# Logarithmic ageing from a barrier that rises with damage: electron trapping in Al2O3

An electron trapped in an oxide raises the electrostatic energy of the next one that tries to enter. I want the law that this feedback gives for the trapped charge as a function of stress time, starting from Gauss's law and an activated capture rate.

## Premises and conventions

My model is a planar Al2O3 film of thickness $L$ between a conducting channel at $x=0$ and a gate at $x=L$. The channel is held at potential zero and the gate at a constant stress voltage $V>0$, with any built-in potential difference included in $V$. The elementary charge $q$ is positive, so an electron has charge $-q$. Logarithms are natural unless the base is written.

1. The damage $D$ is the number of trapped electrons per area. They all sit in the plane $x=s$, with $0<s<L$, and I replace them by a laterally uniform sheet of charge $-qD$ per area. The film holds no other charge.
2. The film is crystalline corundum with its $c$ axis normal to the plane. The field then lies along $c$, and the permittivity is $\varepsilon=\varepsilon_0\varepsilon_c$, with $\varepsilon_c$ the static dielectric constant along $c$.
3. Electrons come from the channel. Each empty site captures one at the rate $\nu\,e^{-B/kT}$, with constant prefactor $\nu$, barrier $B$ and temperature $T$. Any tunnelling probability is contained in $\nu$.
4. The barrier follows a fraction $\alpha$ of the electron's electrostatic energy at the trap plane, with $0<\alpha\le 1$ constant. With $\phi(s)$ the potential there,
$$B=W-\alpha q\,\phi(s),$$
where $W$ is the barrier at $\phi(s)=0$.
5. The number of empty sites per area is held at its initial value $N_t$. I remove this premise near the end.
6. No trapped electron is emitted, and the film starts with $D(0)=0$.

## Step 1: the potential at the trap plane

Let $E_1$ be the $x$ component of the field between channel and sheet, and $E_2$ that between sheet and gate. Both are constant, because there is no charge inside either region. Gauss's law across the sheet and the fixed voltage between the electrodes give

$$\varepsilon(E_2-E_1)=-qD,\qquad -E_1 s-E_2(L-s)=V .$$

From the first equation, $E_2=E_1-qD/\varepsilon$. I put this into the second:

$$-E_1L+\frac{qD(L-s)}{\varepsilon}=V
\quad\Longrightarrow\quad
E_1=-\frac{V}{L}+\frac{qD(L-s)}{\varepsilon L}.$$

The channel is at zero potential, so $\phi(s)=-E_1s$, or

$$\phi(s)=\frac{Vs}{L}-\frac{qD\,s(L-s)}{\varepsilon L}.$$

The second term is negative for $D>0$. It lowers the potential at the trap plane and therefore raises the energy of an electron there. This is the repulsion I was looking for, and it is linear in $D$.

## Step 2: from the potential to the rate equation

Premise 4 now gives a barrier that is linear in the damage:

$$B(D)=B_0+\kappa D,\qquad
B_0=W-\frac{\alpha qVs}{L},\qquad
\kappa=\frac{\alpha q^2s(L-s)}{\varepsilon L}>0 .$$

The capture rate per area is the number of empty sites per area times the rate of each:

$$\frac{dD}{dt}=N_t\,\nu\,e^{-(B_0+\kappa D)/kT}.$$

I collect the constants into an initial rate $r_0$ and a damage scale $D_0$:

$$r_0=N_t\,\nu\,e^{-B_0/kT},\qquad
D_0=\frac{kT}{\kappa}=\frac{kT\,\varepsilon L}{\alpha q^2s(L-s)} .$$

The equation to solve is then

$$\frac{dD}{dt}=r_0\,e^{-D/D_0},\qquad D(0)=0 .$$

The scale $D_0$ is the sheet density that raises the barrier by $kT$ and so divides the rate by $e$.

## Step 3: solving it

The substitution $y=e^{D/D_0}$ removes the exponential. By the chain rule,

$$\frac{dy}{dt}=\frac{y}{D_0}\frac{dD}{dt}
=\frac{y}{D_0}\,r_0\,\frac{1}{y}=\frac{r_0}{D_0}.$$

The right side is constant. Since $y(0)=1$, I get $y=1+r_0t/D_0$, and taking the logarithm gives

$$\boxed{D(t)=D_0\ln\!\left(1+\frac{r_0t}{D_0}\right)=D_0\ln\!\left(1+\frac{t}{\tau}\right),\qquad \tau=\frac{D_0}{r_0}.}$$

The map from $D$ to $y$ is one-to-one and the equation for $y$ fixes $y$ completely, so there is no second solution.

Putting the result back into the rate gives

$$\frac{dD}{dt}=\frac{r_0}{1+t/\tau}.$$

The barrier itself obeys

$$B(t)=B_0+kT\ln\!\left(1+\frac{t}{\tau}\right).$$

The fraction $\alpha$ and the geometry enter this rise through $\tau$ alone.

## Step 4: linear at first, logarithmic later

Let $u=t/\tau$. For $v\ge0$ we have $1-v\le 1/(1+v)\le1$. Integrating from $0$ to $u$ gives

$$u-\frac{u^2}{2}\le\ln(1+u)\le u .$$

Multiplication by $D_0$, with $D_0u=r_0t$, yields

$$r_0t\left(1-\frac{t}{2\tau}\right)\le D(t)\le r_0t .$$

So the damage starts linearly with slope $r_0$, and its relative shortfall from the straight line is at most $t/(2\tau)$.

For the later part I compare the damage at $t$ and at $10t$:

$$D(10t)-D(t)=D_0\ln\frac{1+10u}{1+u}
=D_0\ln10+D_0\ln\!\left(1-\frac{9}{10(1+u)}\right).$$

The last logarithm is negative and tends to zero as $u\to\infty$. The growth over a decade of time therefore approaches $D_0\ln10$ from below.

The local slope on a logarithmic time axis shows the same crossover:

$$\frac{dD}{d\log_{10}t}=\ln(10)\,t\,\frac{dD}{dt}
=D_0\ln(10)\,\frac{t/\tau}{1+t/\tau}.$$

At $t=\tau$ the slope is half its late value. This lets me read $\tau$ from a curve of $D$ against $\log_{10}t$, once the late slope is known.

## Step 5: a film that already holds charge

If the stress begins with $D(0)=D_i$, the equation for $y$ is unchanged and its starting value is $e^{D_i/D_0}$. Hence

$$D(t)=D_0\ln\!\left(e^{D_i/D_0}+\frac{t}{\tau}\right)
=D_0\ln\!\left(1+\frac{t+t_i}{\tau}\right),\qquad
t_i=\tau\left(e^{D_i/D_0}-1\right).$$

The earlier charge acts as an earlier stress of duration $t_i$ under the same conditions. Time must be counted from the start of that equivalent stress if the data are to follow the boxed law.

## Step 6: the voltage shift

I define the shift $\Delta V$ as the extra gate voltage that restores the channel-side field $E_1$ to its value without trapped charge. It is read so briefly that $D$ does not change, and the stress voltage is $V$ at all other times. Setting $E_1(V+\Delta V,D)=E_1(V,0)$ gives

$$-\frac{V+\Delta V}{L}+\frac{qD(L-s)}{\varepsilon L}=-\frac{V}{L}
\quad\Longrightarrow\quad
\Delta V=\frac{qD(L-s)}{\varepsilon}.$$

With the boxed law this becomes

$$\Delta V(t)=v_0\ln\!\left(1+\frac{t}{\tau}\right),\qquad
v_0=\frac{qD_0(L-s)}{\varepsilon}=\frac{kT}{\alpha q}\,\frac{L}{s}.$$

The permittivity and the factor $L-s$ have cancelled from $v_0$. A larger permittivity allows more electrons in for a given rise of the barrier, but each of them shifts the voltage by less. The late slope $v_0\ln10$ per decade thus depends on temperature, $\alpha$ and the relative depth $s/L$.

The stress voltage enters through $B_0$. Since $\alpha qVs/(LkT)=V/v_0$, I can write

$$\frac1\tau=\frac{1}{\tau_0}\,e^{V/v_0},\qquad
\tau_0=\frac{D_0}{N_t\nu}\,e^{W/kT},$$

and differentiation at fixed time gives

$$\frac{\partial\Delta V}{\partial V}=\frac{t/\tau}{1+t/\tau}.$$

For $t\gg\tau$ an added small stress voltage appears almost in full as added shift. The electrostatics explains this: the field at the channel is $E_1=-(V-\Delta V)/L$, and the barrier is $B=W-\alpha q(s/L)(V-\Delta V)$. Both depend on the difference $V-\Delta V$.

## Step 7: time to a limit, and the filling of sites

Let failure be defined by a shift $\Delta V_f$, and let $D_f=\varepsilon\Delta V_f/[q(L-s)]$ be the corresponding damage. Inverting the law gives

$$t_f=\tau\left(e^{\Delta V_f/v_0}-1\right).$$

Raising the limit by $v_0\ln10$ multiplies $t_f+\tau$ by ten.

Now I drop premise 5 and let each captured electron use up one site. The rate gains the factor $1-D/N_t$. Separating the variables, for $D_f<N_t$, gives the time to the same limit:

$$t_f^{*}=\frac1{r_0}\int_0^{D_f}\frac{e^{D/D_0}}{1-D/N_t}\,dD .$$

In the integrand, $1/(1-D/N_t)$ lies between $1$ and $1/(1-D_f/N_t)$. The remaining integral of $e^{D/D_0}/r_0$ is $t_f$, so

$$t_f\le t_f^{*}\le\frac{t_f}{1-D_f/N_t}.$$

The logarithmic law thus gives a lower bound on the time to the limit, and the occupied fraction of the sites controls the error.

## Numerical illustration: a stressed Al2O3 film

I take a film of thickness $L=$ 5 nm at $T=$ 300 K under a stress voltage $V=$ 2 V. For the dielectric constant along $c$ I use the compiled value $\varepsilon_c=$ 11.614 (Stokey 2021, temperature not stated), which I apply at the temperature of the stress.

The other parameters are assumed:

- trap depth $s=$ 2 nm;
- barrier fraction $\alpha=$ 0.5;
- barrier without potential at the trap plane $W=$ 1.1 eV;
- prefactor $\nu=$ 10¹⁰ s$^{-1}$;
- initial density of empty sites $N_t=$ 10¹⁴ cm$^{-2}$.

The times and shifts below are therefore those of the model film.

The initial barrier is $B_0=$ 0.700 eV, which gives an initial rate $r_0=$ 1.74 × 10¹² cm$^{-2}$ s$^{-1}$. The damage scale is $D_0=$ 2.77 × 10¹² cm$^{-2}$, and the crossover time is $\tau=D_0/r_0=$ 1.59 s. The voltage scale is $v_0=$ 129 mV, so the late slope is $v_0\ln10=$ 298 mV per decade.

With a constant number of empty sites, the boxed law gives:

| $t$ (s) | $t/\tau$ | $D$ (cm$^{-2}$) | $\Delta V$ (mV) | growth since previous row (mV) |
|---|---|---|---|---|
| 0.1 | 0.0629 | 1.69 × 10¹¹ | 7.89 | – |
| 1 | 0.629 | 1.35 × 10¹² | 63.1 | 55.2 |
| 10 | 6.29 | 5.49 × 10¹² | 257 | 194 |
| 100 | 62.9 | 1.15 × 10¹³ | 537 | 281 |
| 1000 | 629 | 1.78 × 10¹³ | 833 | 296 |

In the first row the straight line $r_0t$ would give a shift of 8.13 mV. Down the table the growth per decade rises towards $v_0\ln10$. By the last row the barrier has risen to 0.867 eV. The shift is still smaller than the stress voltage, so the field at the channel continues to pull electrons towards the gate.

The stress time $t$ runs along a logarithmic axis from 0.1 s to 1000 s, and the shift $\Delta V$ is plotted against it for the model film at $T=$ 300 K and $V=$ 2 V, with the other parameters as listed above and a constant number of empty sites. The full law starts almost flat on this axis and then bends towards the late straight line $v_0\ln(t/\tau)$. That line crosses zero at $t=\tau=$ 1.59 s.

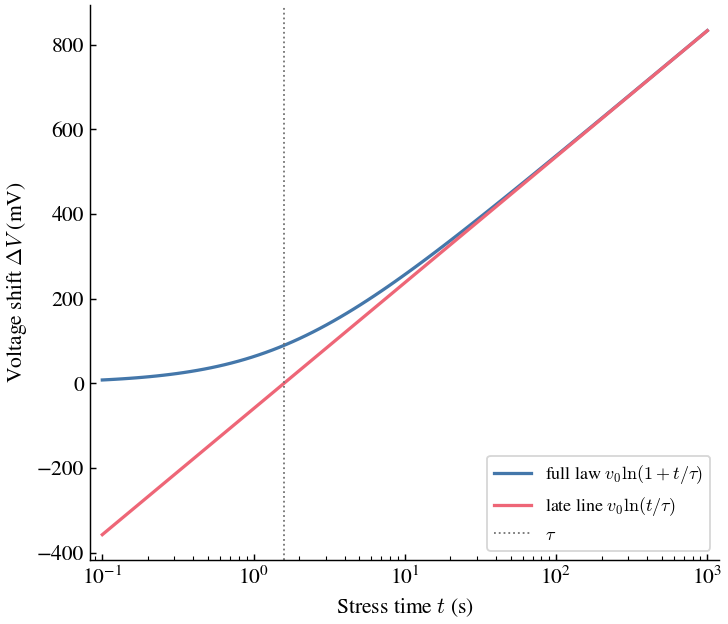

For a limit $\Delta V_f=$ 0.6 V the logarithmic law gives $t_f=$ 163 s. At that point the damage is $D_f=$ 1.28 × 10¹³ cm$^{-2}$, a fraction 0.128 of the initial empty sites. With site filling included, the integral of Step 7 gives $t_f^{*}=$ 182 s, between $t_f$ and the upper bound of 187 s.